A spin-1 defect has a state $|0\rangle$ and, higher by about the splitting $D$, a pair built from $m=\pm1$. A rhombic term $E$ couples this pair. The curves follow from the exact levels of this model, for chosen values of $E$ and a field $B$ along the defect axis; $f_u$ is the frequency from $|0\rangle$ to the upper level of the pair, and $\gamma=28.0$ MHz/mT.

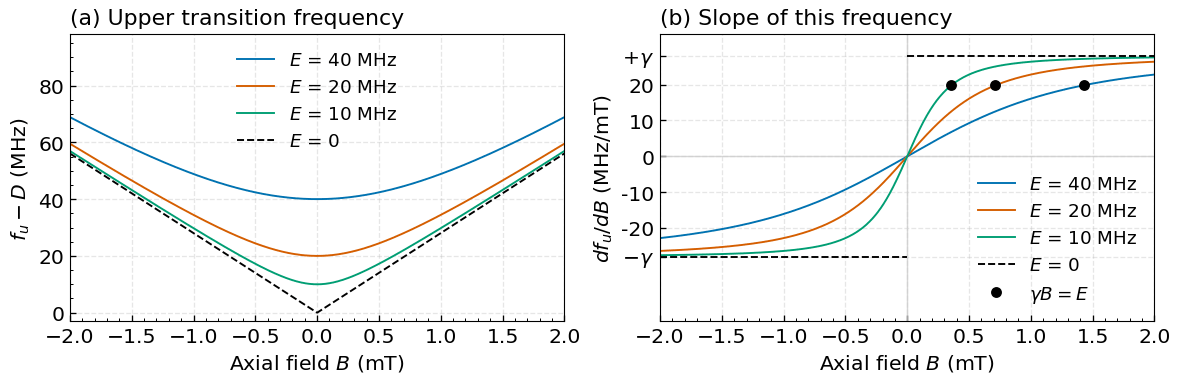

**1. Why are the solid curves in (a) flat at $B=0$?**

At zero field, $E$ mixes $m=+1$ and $m=-1$ with equal weight, so their opposite moments cancel. The field has no moment to act on until it has polarized the mixture. The shift therefore starts as $B^2$.

**2. Why do the three dots in (b) share one height?**

Since $|0\rangle$ carries no axial moment, the slope divided by $\gamma$ is $\langle S_z\rangle$ of the upper state. It depends only on the contest between $\gamma B$, which polarizes, and $E$, which mixes. Each dot marks a tie. Divide their common height by $\gamma$: the result is $1/\sqrt2$, the moment at equal strengths.

**3. Why does a smaller $E$ make the flat point more fragile?**

Every solid curve in (b) belongs to a climb from $-\gamma$ to $+\gamma$, but the dots show that the field needed scales with $E$. The same climb squeezed into half the width is twice as steep at the origin. Hence the curvature of $f_u$ there is $\gamma^2/E$, and as $E\to0$ the climb becomes the dashed jump.

**4. A program finds the slope at $B=0$ from the frequencies at $\pm0.5$ mT and reports zero. Does this prove that a flat point exists?**

No. All curves in (a) are even in $B$, so the dashed kink gives zero too. A one-sided difference can separate the cases, if its step is short enough. On the teal curve, going from 0 to 0.5 mT raises the frequency by about 7 MHz, a false slope of 14 MHz/mT. The step must be far smaller than the field at the teal dot, where polarization already rivals mixing.